\section*{Impenetrable bosons in one dimension: the Girardeau mapping}

I consider $N$ identical, spinless, nonrelativistic bosons of mass $m$ with the Hamiltonian
\begin{equation}
H=\sum_{i=1}^{N}\left[-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x_i^2}+V(x_i)\right]+g\sum_{i<j}\delta(x_i-x_j),\qquad g>0 .
\end{equation}
The potential $V$ is smooth, apart from hard walls where I specify them. Wave functions are normalised to one over all $N$ coordinates. On a segment or ring of length $L$ the density is $n=N/L$, and the thermodynamic limit means $N,L\to\infty$ at fixed $n$. I write $\beta=1/k_BT$ and $h=2\pi\hbar$.

\subsection*{Problem 1. The contact condition}

For two bosons with $V=0$, find the relative wave function and its limit as $g\to\infty$.

\paragraph{Solution.} With $x=x_2-x_1$ and reduced mass $m/2$, the relative motion obeys
\begin{equation}
-\frac{\hbar^2}{m}\psi''+g\,\delta(x)\,\psi=\frac{\hbar^2k^2}{m}\psi .
\end{equation}
Integrating across $x=0$, I get the jump condition
\begin{equation}
\psi'(0^+)-\psi'(0^-)=\frac{mg}{\hbar^2}\,\psi(0).
\end{equation}
Bose symmetry makes $\psi$ even, so I write $\psi\propto\sin(k|x|+\eta)$. The jump condition becomes $2k\cos\eta=(mg/\hbar^2)\sin\eta$, or
\begin{equation}
\tan\eta=\frac{2\hbar^2k}{mg}.
\end{equation}
As $g\to\infty$ at fixed $k$, the phase $\eta$ goes to zero and
\begin{equation}
\psi\propto\sin k|x|=\operatorname{sgn}(x)\,\sin kx .
\end{equation}
The limit vanishes at contact, and it is the relative wave function of two free fermions multiplied by a sign.

For any $N$, I define the impenetrable gas by this contact condition. Its eigenfunctions $\psi_B$ are symmetric and continuous, vanish whenever two coordinates coincide, and obey the Schr\"odinger equation without the interaction term everywhere else.

\subsection*{Problem 2. The mapping}

Show that the eigenstates of the impenetrable gas correspond one to one to those of free spinless fermions in the same potential. Find the fermionic boundary condition on a ring, and identify quantities that the two systems share.

\paragraph{Solution.} I introduce
\begin{equation}
A(x_1,\dots,x_N)=\prod_{i<j}\operatorname{sgn}(x_j-x_i).
\end{equation}
This function changes sign under the exchange of any two particles. It is constant, equal to $\pm1$, inside each of the $N!$ sectors in which the coordinates have a definite order.

A symmetric or antisymmetric function is fixed by its values in the sector $x_1<x_2<\dots<x_N$. There $\psi_B$ solves the noninteracting equation and vanishes on the faces $x_i=x_{i+1}$. A free-fermion eigenfunction $\psi_F$ solves the same equation and vanishes on the same faces by antisymmetry. Conversely, I can extend any solution of this sector problem symmetrically, which gives a $\psi_B$, or antisymmetrically. The antisymmetric extension is odd across each face, so its normal derivative is continuous and its Laplacian contains no delta function. It is therefore a free-fermion eigenfunction. The two extensions are related by
\begin{equation}\label{eq:map}
\psi_B=A\,\psi_F,\qquad E_B=E_F ,
\end{equation}
which is the Girardeau mapping. Since $A^2=1$ away from the faces, it preserves scalar products and hence degeneracies.

On a ring I take all coordinates in $[0,L]$ and require $\psi_B$ to be periodic. Moving one coordinate from $0$ to $L$ past the other $N-1$ reverses $N-1$ factors of $A$, so
\begin{equation}\label{eq:bc}
\psi_F(L,x_2,\dots,x_N)=(-1)^{N-1}\psi_F(0,x_2,\dots,x_N).
\end{equation}
The fermions are periodic for odd $N$ and antiperiodic for even $N$. Their wave numbers are $k=2\pi l/L$, with $l$ an integer in the first case and half an odd integer in the second. On the infinite line or between hard walls no such rule arises.

Equal spectra give equal canonical partition functions $Z_N=\sum e^{-\beta E}$, and hence the same thermodynamics. In addition $|\psi_B|^2=|\psi_F|^2$ state by state, and corresponding states carry the same Boltzmann weight. The density and all equal-time density correlations therefore agree at every temperature.

\subsection*{Problem 3. Ground-state energy on a ring}

For $V=0$, find the ground-state energy at finite $N$, and then the energy per particle, chemical potential and pressure in the thermodynamic limit.

\paragraph{Solution.} I fill the $N$ allowed wave numbers of smallest modulus. For both parities of $N$, the rule \eqref{eq:bc} makes this set symmetric about zero:
\begin{equation}\label{eq:kj}
k_j=\frac{2\pi}{L}\left(j-\frac{N+1}{2}\right),\qquad j=1,\dots,N .
\end{equation}
Using $\sum_{j=1}^N\left(j-\frac{N+1}{2}\right)^2=N(N^2-1)/12$, I find
\begin{equation}
E_0=\sum_{j=1}^N\frac{\hbar^2k_j^2}{2m}=\frac{\hbar^2\pi^2N(N^2-1)}{6mL^2}.
\end{equation}
The energy per particle is
\begin{equation}\label{eq:e0}
\frac{E_0}{N}=\frac{\hbar^2\pi^2n^2}{6m}\left(1-\frac{1}{N^2}\right)\;\longrightarrow\;\frac{\hbar^2\pi^2n^2}{6m}.
\end{equation}
In the limit, $E_0=\hbar^2\pi^2N^3/(6mL^2)$, and differentiation gives
\begin{equation}
\mu=\frac{\partial E_0}{\partial N}=\frac{\hbar^2\pi^2n^2}{2m},\qquad
P=-\frac{\partial E_0}{\partial L}=\frac{\hbar^2\pi^2n^3}{3m}.
\end{equation}
The chemical potential of the bosons is thus the Fermi energy belonging to $k_F=\pi n$.

\subsection*{Problem 4. The pair correlation}

For the same ground state, calculate $g_2(x)=\rho_2(y,y+x)/n^2$, where
\begin{equation}
\rho_2(x_1,x_2)=N(N-1)\int|\psi_B|^2\,dx_3\cdots dx_N .
\end{equation}

\paragraph{Solution.} By \eqref{eq:map} I may replace $\psi_B$ by the Slater determinant of the orbitals $\phi_j(x)=e^{ik_jx}/\sqrt L$. I expand the determinant and its conjugate as sums over permutations. By orthonormality, a pair of permutations survives the integration if the two agree on particles $3,\dots,N$. They are then either identical or differ by the exchange of particles 1 and 2, which carries a minus sign. Summing both kinds gives
\begin{equation}\label{eq:rho2}
\rho_2(x_1,x_2)=C(x_1,x_1)\,C(x_2,x_2)-|C(x_1,x_2)|^2 ,
\end{equation}
with $C(x_1,x_2)=\sum_j\phi_j^*(x_1)\phi_j(x_2)$. For the wave numbers \eqref{eq:kj} this is a geometric sum,
\begin{equation}\label{eq:kernel}
C(y,y+x)=\frac1L\sum_{j=1}^Ne^{ik_jx}=\frac{\sin(\pi nx)}{L\sin(\pi x/L)},
\end{equation}
and $C(y,y)=n$. Therefore
\begin{equation}\label{eq:g2}
g_2(x)=1-\left[\frac{\sin(\pi nx)}{N\sin(\pi x/L)}\right]^2
\;\longrightarrow\;1-\left[\frac{\sin(\pi nx)}{\pi nx}\right]^2 ,
\end{equation}
where the thermodynamic limit is taken at fixed $x$. The limiting function starts as $(\pi nx)^2/3$ and returns to one at each nonzero multiple of the mean spacing $1/n$.

Orthonormality also gives $\int_0^L|C(y,y+x)|^2dx=n$, so that
\begin{equation}
n\int_0^L\left[g_2(x)-1\right]dx=-1 .
\end{equation}
The correlation hole around each boson holds one missing particle.

\subsection*{Problem 5. A quantity that differs}

For two impenetrable bosons in the ground state of the ring, find the mean occupation $N_0$ of the zero-momentum orbital.

\paragraph{Solution.} The fermions occupy $k=\pm\pi/L$, and their determinant is proportional to $\sin[\pi(x_2-x_1)/L]$. For coordinates in $[0,L]$ this sine has the sign of $x_2-x_1$, so up to a phase
\begin{equation}
\psi_B=\frac{\sqrt2}{L}\left|\sin\frac{\pi(x_2-x_1)}{L}\right| .
\end{equation}
The mean of $|\sin|$ over a period is $2/\pi$, which gives $\int_0^L\psi_B\,dx_1=2\sqrt2/\pi$. Projecting one particle on the constant orbital $1/\sqrt L$ and counting both particles, I obtain
\begin{equation}
N_0=\frac{2}{L}\int_0^Ldx_2\left|\int_0^L\psi_B\,dx_1\right|^2=\frac{16}{\pi^2}\approx 1.62 .
\end{equation}
This exceeds one, the Pauli bound for any fermionic orbital. The momentum distributions of the two systems therefore differ. The reason is that $N_0$ involves the wave function at two different configurations, where the two factors $A$ need not cancel.

\subsection*{Problem 6. The uniform gas at finite temperature}

Find the equation of state of the impenetrable gas in the thermodynamic limit.

\paragraph{Solution.} I put the gas between hard walls, so that the fermionic orbitals, with $k=\pi l/L$ and $l=1,2,\dots$, are the same for every $N$. Since $Z_N$ agrees with the fermionic one for every $N$, so does the grand partition function $\Xi=\sum_Nz^NZ_N$, where $z=e^{\beta\mu}$. For large $L$,
\begin{equation}
\beta P=\frac{\ln\Xi}{L}=\int_0^\infty\frac{dk}{\pi}\,\ln\left(1+ze^{-\beta\hbar^2k^2/2m}\right).
\end{equation}
The substitution $t=\beta\hbar^2k^2/2m$ turns $dk/\pi$ into $dt/(\lambda\sqrt{\pi t})$, with $\lambda=h/\sqrt{2\pi mk_BT}$. An integration by parts, followed by $n=z\,\partial(\beta P)/\partial z$, gives
\begin{equation}
\beta P=\frac{f_{3/2}(z)}{\lambda},\qquad n=\frac{f_{1/2}(z)}{\lambda},\qquad
f_s(z)=\frac{1}{\Gamma(s)}\int_0^\infty\frac{t^{s-1}\,dt}{z^{-1}e^t+1}.
\end{equation}
At fixed $z$ and $L$, $\ln\Xi$ is proportional to $\beta^{-1/2}$. The mean energy is then $E=-\partial\ln\Xi/\partial\beta=PL/2$, the same relation that the ground-state results of Problem 3 obey.

\subsection*{Problem 7. The harmonic trap}

For $V=m\omega^2x^2/2$ on the infinite line, find the ground-state energy, the full spectrum and $Z_N$.

\paragraph{Solution.} The orbitals have energies $\hbar\omega(l+\frac12)$ with $l=0,1,\dots$. Filling the lowest $N$ gives
\begin{equation}\label{eq:trap}
E_0=\hbar\omega\sum_{l=0}^{N-1}\left(l+\frac12\right)=\frac{N^2\hbar\omega}{2}.
\end{equation}
A general state has occupied levels $l_1<\dots<l_N$. I describe it by the numbers of empty levels in its gaps, $d_j=l_{N-j+1}-l_{N-j}-1$ for $j<N$, together with $d_N=l_1$. These run independently over the nonnegative integers. Raising $d_j$ by one lifts the top $j$ particles by one level each, so $E=E_0+\hbar\omega\sum_jj\,d_j$. Summing the $N$ geometric series, I find
\begin{equation}
Z_N=q^{N^2/2}\prod_{j=1}^N\frac{1}{1-q^j},\qquad q=e^{-\beta\hbar\omega}.
\end{equation}
For noninteracting bosons, $l_1\le\dots\le l_N$, and the same counting applies with the plain level differences as gaps and with ground-state energy $N\hbar\omega/2$. Impenetrability thus shifts the whole trap spectrum by $N(N-1)\hbar\omega/2$ and leaves the canonical entropy and heat capacity unchanged.

\subsection*{Problem 8. Hard-core bosons on a lattice}

Model a deep lattice of $M$ sites and spacing $a$ by one orbital per site, nearest-neighbour hopping $J>0$, site energies $V_j$, and occupations $n_j$ restricted to 0 and 1:
\begin{equation}\label{eq:hub}
H=-J\sum_j\left(b_j^\dagger b_{j+1}+b_{j+1}^\dagger b_j\right)+\sum_jV_jn_j .
\end{equation}
Show that the mapping holds. For a uniform ring at filling $\nu=N/M<1$, find the ground-state energy and pair correlation, and recover \eqref{eq:e0}.

\paragraph{Solution.} I label a configuration by its occupied sites $j_1<\dots<j_N$. The Schr\"odinger equation couples its amplitude, with coefficient $-J$, to those in which one label has changed by $\pm1$. A term with two equal labels is absent for bosons because of the hard core, and for fermions because of antisymmetry. A nearest-neighbour hop cannot carry one particle past another, so the order is preserved and the two sets of equations coincide. On a ring, the hop from site $M$ to site 1 moves the last label to the front. This cyclic permutation has the sign $(-1)^{N-1}$, which the boundary condition \eqref{eq:bc} compensates. Hence \eqref{eq:map} holds on the lattice for arbitrary $V_j$.

For $V_j=0$ the orbitals are plane waves with
\begin{equation}
\varepsilon(\theta)=-2J\cos\theta,\qquad\theta=ka .
\end{equation}
The energy increases with $|\theta|$ up to $\pi$, so the occupied wave numbers are again \eqref{eq:kj}, with $L=Ma$ and $n=\nu/a$. The sum of cosines is the geometric sum \eqref{eq:kernel} at $x=a$, and
\begin{equation}\label{eq:elat}
E_0=-2J\,\frac{\sin\pi\nu}{\sin(\pi/M)} .
\end{equation}
The derivation of \eqref{eq:rho2} carries over with sums in place of integrals. For sites a distance $ra$ apart, $r=1,\dots,M-1$, it gives
\begin{equation}\label{eq:glat}
g_2(ra)=\frac{\langle n_jn_{j+r}\rangle}{\nu^2}=1-\left[\frac{\sin\pi\nu r}{N\sin(\pi r/M)}\right]^2
\;\longrightarrow\;1-\left[\frac{\sin\pi\nu r}{\pi\nu r}\right]^2 .
\end{equation}
This is the continuum function \eqref{eq:g2} sampled at the lattice sites, at every filling.

I check the boundary rule directly on two bosons on a ring of four sites. There are two configurations with the particles opposite and four with them adjacent, and one hop links each of the first kind to each of the second. With amplitudes $u$ and $v$ on the two kinds, $Eu=-4Jv$ and $Ev=-2Ju$. The lower root is $E=-2\sqrt2\,J$, with $u=\sqrt2\,v$. The normalisation $2u^2+4v^2=1$ gives $v^2=1/8$, so $g_2(a)=v^2/\nu^2=1/2$. Both values agree with \eqref{eq:elat} and \eqref{eq:glat}, whereas periodic fermions would have had the energy $-2J$.

In the thermodynamic limit, the energy per particle measured from the band bottom $-2J$ is
\begin{equation}\label{eq:enu}
e(\nu)=\frac{E_0}{N}+2J=2J\left(1-\frac{\sin\pi\nu}{\pi\nu}\right).
\end{equation}
Near the band bottom $\varepsilon+2J=J\theta^2-J\theta^4/12+\dots$, and equating the first term to $\hbar^2k^2/2m^*$ defines the band mass
\begin{equation}\label{eq:mstar}
m^*=\frac{\hbar^2}{2Ja^2}.
\end{equation}
The leading term of \eqref{eq:enu} at small $\nu$ is then
\begin{equation}\label{eq:ec}
e_c(\nu)=\frac{\pi^2J\nu^2}{3}=\frac{\hbar^2\pi^2n^2}{6m^*},
\end{equation}
which is \eqref{eq:e0} with the band mass in place of $m$. The Taylor inequalities $w-w^3/6<\sin w<w-w^3/6+w^5/120$ for $w>0$, applied at $w=\pi\nu$, bound the difference:
\begin{equation}\label{eq:bound}
1-\frac{\pi^2\nu^2}{20}<\frac{e}{e_c}<1 .
\end{equation}

\subsection*{Problem 9. Rubidium-87 in a deep lattice below unit filling}

Take $^{87}$Rb atoms of given mass $m=87$~amu, described by \eqref{eq:hub}, with an assumed spacing $a=400$~nm and an assumed hopping $J/h=50$~Hz. The single band and the hard core are premises, and all the numbers below belong to this model.

(a) Find the band mass, and the ground-state energy and pair correlation of the infinite uniform lattice at several fillings.

(b) Find the energy and entropy per atom at half filling and $T=2$~nK.

(c) Find the ground-state energy of $N=10$ atoms on an open chain of $M=81$ sites, centred in a harmonic trap of assumed frequency $\omega/2\pi=10$~Hz.

\paragraph{Solution.} (a) Equation \eqref{eq:mstar} gives $m^*=7.26\,m$. From \eqref{eq:enu}, \eqref{eq:ec} and the limit in \eqref{eq:glat} I obtain the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\nu$ & $e/h$ (Hz) & $e_c/h$ (Hz) & $e/e_c$ & $g_2(a)$ & $g_2(2a)$\\
\hline
0.1 & 1.637 & 1.645 & 0.995 & 0.0325 & 0.125\\
0.5 & 36.34 & 41.12 & 0.884 & 0.595 & 1\\
0.75 & 69.99 & 92.53 & 0.756 & 0.910 & 0.955\\
\hline
\end{tabular}
\end{center}

At $\nu=0.1$ the lattice energy lies 0.49\,\% below the continuum value, and at $\nu=0.75$ it lies 24\,\% below it, both within the bound \eqref{eq:bound}. At half filling, the probability that two neighbouring sites are both occupied is $1-4/\pi^2$ times its value for independent sites. Occupations two sites apart are uncorrelated there, because $2a$ equals the mean spacing $1/n$.

Compared with the continuum value $e_c$, the lattice energy per atom $e$ is lower at every filling, but it stays above the lower bound in \eqref{eq:bound}, as the plot shows for $J/h=50$~Hz. The three curves merge at small $\nu$, where only the quadratic bottom of the band is occupied. As $\nu\to1$ the band fills and $e/h$ approaches $2J/h=100$~Hz, whereas $e_c/h$ rises to 164~Hz.

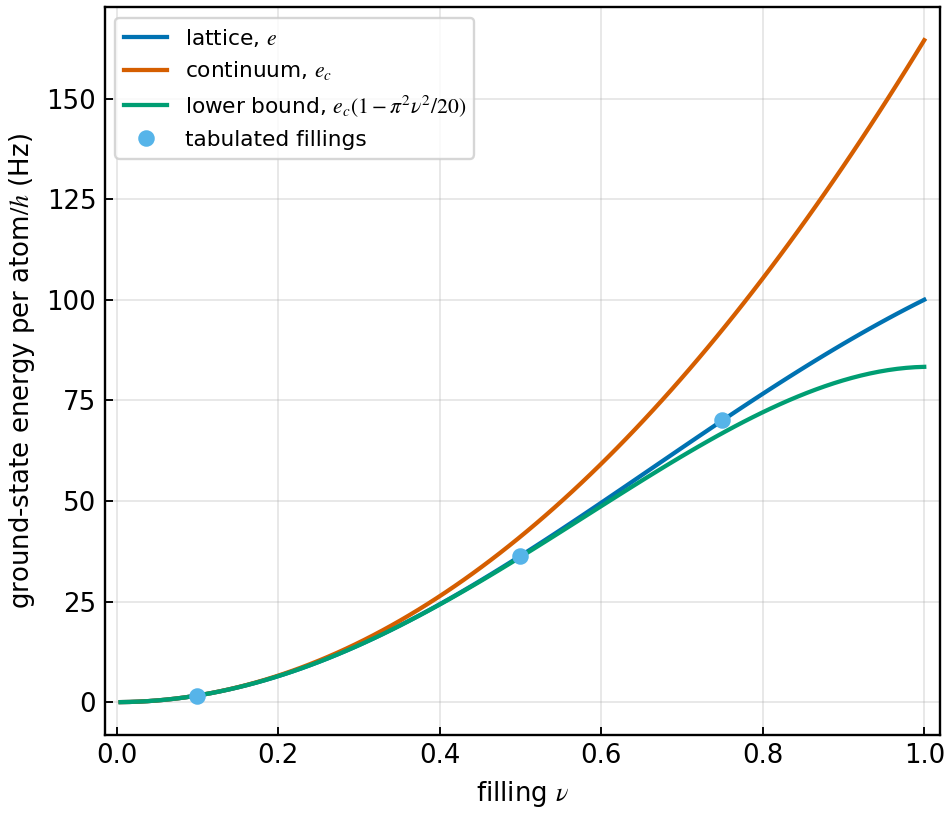

(b) As in Problem 6, I use an open chain. Its orbitals are $\sin\theta j$ with $\theta=\pi l/(M+1)$, $l=1,\dots,M$, and their mean occupations are $f=1/(e^{\beta(\varepsilon-\mu)}+1)$. For $M\to\infty$ the filling, energy per atom and entropy per atom are
\begin{equation}
\nu=\int_0^\pi\frac{d\theta}{\pi}\,f,\qquad
e_T=\frac1\nu\int_0^\pi\frac{d\theta}{\pi}\,(\varepsilon+2J)\,f ,
\end{equation}
\begin{equation}
s=-\frac{k_B}{\nu}\int_0^\pi\frac{d\theta}{\pi}\left[f\ln f+(1-f)\ln(1-f)\right].
\end{equation}
Since $\varepsilon(\pi-\theta)=-\varepsilon(\theta)$, the choice $\mu=0$ gives $f(\theta)+f(\pi-\theta)=1$, and hence $\nu=1/2$ at every temperature. Here $\beta J=1.20$, and numerical integration yields $e_T/h=54.7$~Hz and $s=0.920\,k_B$. The ground-state value at this filling is $e/h=36.3$~Hz.

(c) Counting sites from the trap centre, I have $V_j=\kappa j^2$ with $\kappa=m\omega^2a^2/2$, so $\kappa/h=0.0689$~Hz. I first keep the quadratic term of the band and treat $j$ as a continuous, unbounded variable conjugate to $\theta$. The one-particle Hamiltonian $J\theta^2+\kappa j^2$ is an oscillator of frequency
\begin{equation}
\omega^*=\omega\sqrt{\frac{m}{m^*}}=\frac{2\sqrt{\kappa J}}{\hbar},
\end{equation}
which gives $\omega^*/2\pi=3.71$~Hz. Measured from the band bottom, the energy \eqref{eq:trap} is $N^2\hbar\omega^*/2=h\times 185.6$~Hz.

Next I include the term $-J\theta^4/12$ to first order. In terms of the oscillator's ladder operators, $\theta=i(\kappa/4J)^{1/4}(c^\dagger-c)$, and in level $l$
\begin{equation}
\langle\theta^4\rangle=\frac{3\kappa}{4J}\,(2l^2+2l+1).
\end{equation}
The level therefore shifts by $-\kappa(2l^2+2l+1)/16$. With $\sum_{l=0}^{N-1}(2l^2+2l+1)=N(2N^2+1)/3$, the energy to this order is
\begin{equation}\label{eq:corr}
E_0+2JN\simeq\frac{N^2\hbar\omega^*}{2}-\frac{\kappa N(2N^2+1)}{48}=h\times 182.67\ \mathrm{Hz}.
\end{equation}

Finally I apply the mapping without expanding the band. By Problem 8, the ground-state energy of the interacting bosons is the sum of the $N$ lowest eigenvalues of the $M\times M$ one-particle matrix. Measured from the band bottom, this matrix has diagonal entries $2J+\kappa j^2$ and entries $-J$ between neighbours. Diagonalising it numerically, I find
\begin{equation}
E_0+2JN=h\times 182.62\ \mathrm{Hz}.
\end{equation}
This agrees with \eqref{eq:corr} to better than one part in a thousand. The ground-state energy of the trapped hard-core atoms lies 1.6\,\% below the free-fermion oscillator value $N^2\hbar\omega^*/2$.